# Power-law resistivity and constant-phase behaviour of a film

## Statement

**Conventions.** Time dependence is $e^{+j\omega t}$ with $\omega>0$ and $j^2=-1$. $Z$ is the impedance times the electrode area. $\varepsilon$ is the absolute permittivity. Powers and logarithms of complex numbers take their principal values.

**Premises.**

1. The film fills $0\le x\le d$. Fields and currents are small-signal, quasi-static and directed along $x$.
2. Each layer conducts ohmically with resistivity $\rho(x)$ and has a uniform permittivity $\varepsilon$. Both are independent of frequency.
3. With $\gamma>1$ and $\rho_0>\rho_d>0$, the resistivity follows
$$\frac{1}{\rho(x)}=\frac{1}{\rho_0}+\left(\frac{1}{\rho_d}-\frac{1}{\rho_0}\right)\left(\frac{x}{d}\right)^{\gamma}.$$

Thus $\rho(0)=\rho_0$ and $\rho(d)=\rho_d$. For fixed $x>0$ and $\rho_0\to\infty$ the profile becomes the power law $\rho_d(x/d)^{-\gamma}$.

**Result.** Let $\tau_0=\rho_0\varepsilon$ and $\tau_d=\rho_d\varepsilon$. In the window
$$\frac{1}{\rho_0\varepsilon}\ll\omega\ll\frac{1}{\rho_d\varepsilon}$$
the film is a constant-phase element (CPE),
$$Z\to Z_{\rm CPE}=\frac{1}{Q\,(j\omega)^{\alpha}},\qquad \alpha=\frac{\gamma-1}{\gamma},$$
$$\frac1Q=\frac{g\,d\,\rho_d^{\,1-\alpha}}{\varepsilon^{\alpha}},\qquad g=\frac{\pi(1-\alpha)}{\sin[\pi(1-\alpha)]}.$$

The arrow means that $Z/Z_{\rm CPE}\to1$ when $\omega\tau_0\to\infty$ and $\omega\tau_d\to0$ at fixed $\gamma$. The phase of $Z_{\rm CPE}$ is $-\alpha\pi/2$ at every frequency.

**Contrast.** For the exponential (Young) profile $\rho(x)=\rho_0e^{-x/\lambda}$ with the same end values, the phase in the same window approaches
$$\varphi_{\rm Y}=-\arctan\left[\frac{2}{\pi}\ln(\omega\tau_0)\right],$$
which depends on frequency.

## Proof for the power law

**Step 1: impedance integral.** The total current density, conduction plus displacement, is
$$J=\left[\frac1{\rho(x)}+j\omega\varepsilon\right]E(x).$$
The Ampère–Maxwell law makes its divergence zero, so in one dimension $J$ does not depend on $x$. Dividing the voltage $\int_0^dE\,dx$ by $J$ gives
$$Z=\int_0^d\frac{dx}{1/\rho(x)+j\omega\varepsilon}.$$

Put $\xi=x/d$, $s=1/\rho_0+j\omega\varepsilon$ and $k=1/\rho_d-1/\rho_0>0$. Then
$$Z=d\int_0^1\frac{d\xi}{s+k\xi^\gamma}=d\int_0^\infty\frac{d\xi}{s+k\xi^\gamma}-T,\qquad T=d\int_1^\infty\frac{d\xi}{s+k\xi^\gamma}.$$
Both infinite integrals converge because $\gamma>1$ and $\operatorname{Re}s>0$.

**Step 2: a real integral.** Substitute $t=u^\gamma/(1+u^\gamma)$. Then $1/(1+u^\gamma)=1-t$ and
$$du=\frac1\gamma\,t^{1/\gamma-1}(1-t)^{-1/\gamma-1}dt.$$
Hence
$$\int_0^\infty\frac{du}{1+u^\gamma}=\frac1\gamma\int_0^1t^{1/\gamma-1}(1-t)^{-1/\gamma}dt=\frac1\gamma\,\Gamma\!\left(\frac1\gamma\right)\Gamma\!\left(1-\frac1\gamma\right).$$
The reflection formula of the gamma function turns this into
$$\frac{\pi/\gamma}{\sin(\pi/\gamma)}=g,$$
since $1/\gamma=1-\alpha$.

**Step 3: complex $s$.** For real $s>0$, the substitution $\xi=(s/k)^{1/\gamma}u$ gives
$$\int_0^\infty\frac{d\xi}{s+k\xi^\gamma}=\frac{g}{s}\left(\frac sk\right)^{1/\gamma}=g\,k^{-1/\gamma}s^{-\alpha}.$$
For $\operatorname{Re}s>0$ the denominator obeys $|s+k\xi^\gamma|\ge\operatorname{Re}s+k\xi^\gamma$. The integral therefore converges uniformly on compact subsets of this half-plane and is analytic there, as is the right-hand side. The two agree on the positive real axis, so by the identity theorem they agree throughout the half-plane, which contains $s=1/\rho_0+j\omega\varepsilon$.

**Step 4: the remainder.** The same inequality gives $|s+k\xi^\gamma|\ge k\xi^\gamma$, hence
$$|T|\le\frac dk\int_1^\infty\xi^{-\gamma}d\xi=\frac{d}{k(\gamma-1)}.$$

**Step 5: the window.** Write $r=\rho_d/\rho_0$, so that $k=(1-r)/\rho_d$, and factor $s=j\omega\varepsilon\,[1+1/(j\omega\tau_0)]$. The arguments of the two factors add up to an angle between $0$ and $\pi/2$, so the principal power factorises. With
$$Z_{\rm CPE}=g\,d\,\rho_d^{\,1-\alpha}(j\omega\varepsilon)^{-\alpha}=g\,d\,\rho_d\,(j\omega\tau_d)^{-\alpha},$$
Steps 1 and 3 give
$$\frac{Z}{Z_{\rm CPE}}=(1-r)^{-1/\gamma}\left(1+\frac1{j\omega\tau_0}\right)^{-\alpha}-\frac{T}{Z_{\rm CPE}},$$
$$\left|\frac{T}{Z_{\rm CPE}}\right|\le\frac{(\omega\tau_d)^\alpha}{g(\gamma-1)(1-r)}.$$

When $\omega\tau_0\to\infty$ and $\omega\tau_d\to0$, the ratio $r=\omega\tau_d/(\omega\tau_0)$ tends to zero. The first term then tends to 1 and the second to 0. Comparing $Z_{\rm CPE}$ with $1/[Q(j\omega)^\alpha]$ yields the stated $Q$. $\blacksquare$

## Proof for the exponential profile

Equal end values require $\lambda=d/\ln(\rho_0/\rho_d)$. Differentiation confirms that
$$\frac{d}{dx}\left[-\frac{\lambda}{j\omega\varepsilon}\ln\!\left(1+j\omega\tau_0e^{-x/\lambda}\right)\right]=\frac{1}{e^{x/\lambda}/\rho_0+j\omega\varepsilon}.$$
The argument of the logarithm has real part 1, so no branch cut is crossed. Since $\tau_0e^{-d/\lambda}=\tau_d$, the impedance integral becomes
$$Z_{\rm Y}=\frac{\lambda}{j\omega\varepsilon}\left[\ln(1+j\omega\tau_0)-\ln(1+j\omega\tau_d)\right].$$

Next, split $\ln(1+j\omega\tau_0)=\ln(\omega\tau_0)+j\pi/2+\ln[1+1/(j\omega\tau_0)]$. For $\operatorname{Re}z\ge0$, integrating $1/(1+z')$ along the straight line from 0 to $z$ shows $|\ln(1+z)|\le|z|$. Therefore
$$Z_{\rm Y}=\frac{\lambda}{\omega\varepsilon}\left[\frac\pi2-j\ln(\omega\tau_0)+\eta\right],\qquad|\eta|\le\omega\tau_d+\frac1{\omega\tau_0}.$$

In the window $\eta\to0$, while the rest of the bracket has modulus at least $\pi/2$. The phase thus approaches $\varphi_{\rm Y}$, whose slope is
$$\frac{d\varphi_{\rm Y}}{d\ln\omega}=-\frac{2\pi}{\pi^2+4\ln^2(\omega\tau_0)}<0.$$
A CPE has zero slope, so the form $\varphi_{\rm Y}$ is not that of a CPE. $\blacksquare$

## Numerical illustration: a model Nb₂O₅ film

Consider a model film in the setting of Nb₂O₅, of given thickness $d$ = 30 nm. Its parameters are assumed: relative permittivity 40, $\rho_0$ = 10¹³ Ω cm, $\rho_d$ = 100 Ω cm and, for the power law, $\gamma$ = 5. The results belong to this model.

The window extends between $1/\tau_0$ = 0.0282 s⁻¹ and $1/\tau_d$ = 2.82 × 10⁹ s⁻¹. The power law has $\alpha$ = 0.800, $g$ = 1.069 and $Q$ = 8.58 × 10⁻⁵ Ω⁻¹ cm⁻² s$^{\alpha}$. The exponential profile with the same end values has $\lambda$ = 1.18 nm.

The table evaluates the full impedance integral for both profiles at three given angular frequencies inside the window.

| $\omega$ (s⁻¹) | Power law, $\lvert Z\rvert$ (Ω cm²) | Power law, phase (°) | Exponential, $\lvert Z\rvert$ (Ω cm²) | Exponential, phase (°) |
|---|---|---|---|---|
| 100 | 293 | -71.99 | 2780 | -79.12 |
| 10⁴ | 7.36 | -72.00 | 43.1 | -82.99 |
| 10⁶ | 0.185 | -72.02 | 0.584 | -84.84 |

The CPE formula predicts a phase of -72.00° throughout and, at the middle frequency, $|Z_{\rm CPE}|$ = 7.36 Ω cm². From the first frequency to the last, the phase changes by 0.035° for the power law and by 5.7° for the exponential profile. With equal thickness, permittivity and end resistivities, the shape of the profile alone accounts for this difference.

Step 5 of the power-law proof, the passage to the window, is illustrated by the phase of the full impedance integral, plotted against $\omega$ for both profiles with relative permittivity 40, $\rho_0$ = 10¹³ Ω cm, $\rho_d$ = 100 Ω cm and, for the power law, $\gamma$ = 5 held fixed. Well inside the window between $1/\tau_0$ and $1/\tau_d$, the power-law curve is flat at the CPE value of -72.00°, whereas the exponential curve keeps falling. Near both ends of the window the power-law curve leaves the CPE value.

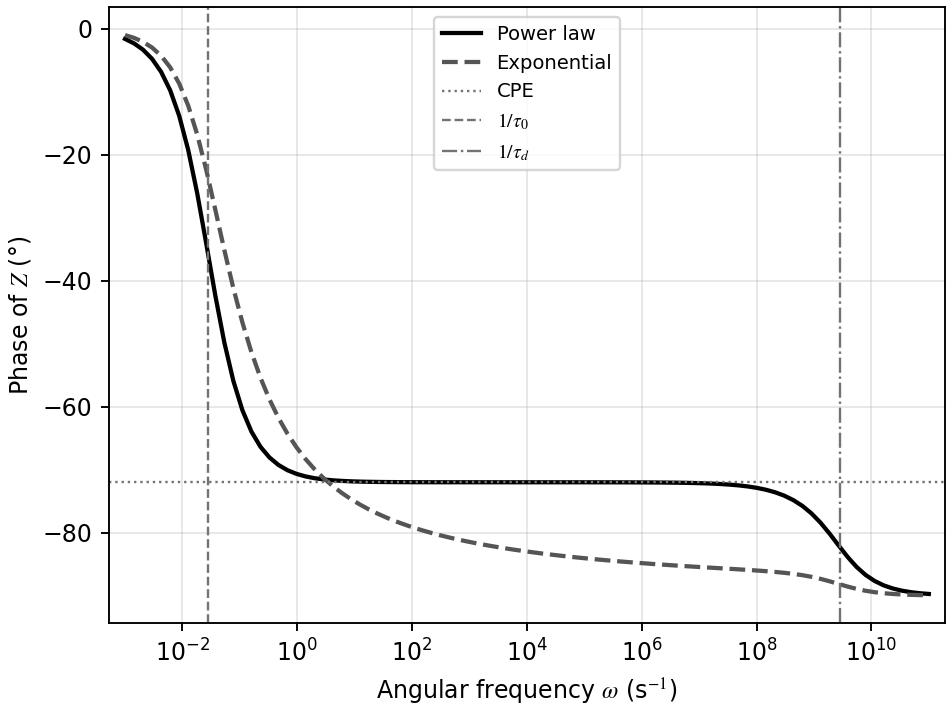

